A threefold screw operation in a model crystal rotates a Bloch state and shifts it by an unknown fraction $w_3$ of the cell length $c$ along the axis. How long is the shift?

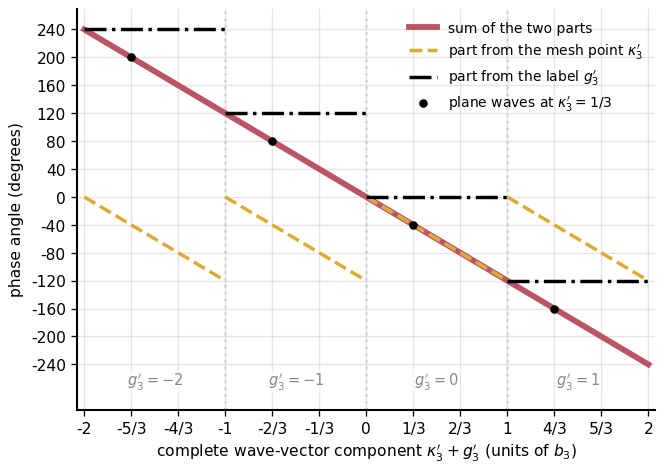

The shift multiplies each plane wave by a phase of angle

$$\varphi=-360^\circ\,w_3\,(\kappa_3'+g_3'),$$

where $\kappa_3'$ is the mesh-point component and $g_3'$ the integer label of the plane wave.

Read the solid line at its two ends: $240^\circ$ at $-2$ and $-240^\circ$ at $2$, each to about $\pm5^\circ$. The slope is $-480^\circ/4=-120^\circ$ per unit, uncertain by at most $10^\circ/4=2.5^\circ$. Hence

$$w_3=\frac{120\pm2.5}{360}=0.333\pm0.007 .$$

With $c=7.0$ bohr, the shift is $2.33\pm0.05$ bohr.

The drop between neighbouring black levels gives the same $w_3$, but phases that differ by $360^\circ$ are equivalent, so these steps alone would also allow $w_3+1$. The slope of the yellow dashes excludes it: an extra whole cell would make them fall by another $360^\circ$ per unit.

Now take a sixfold screw with a shift of $c/6$. Every angle halves at the same wave-vector component. Read the leftmost black dot and halve its height: that is the new phase of this plane wave.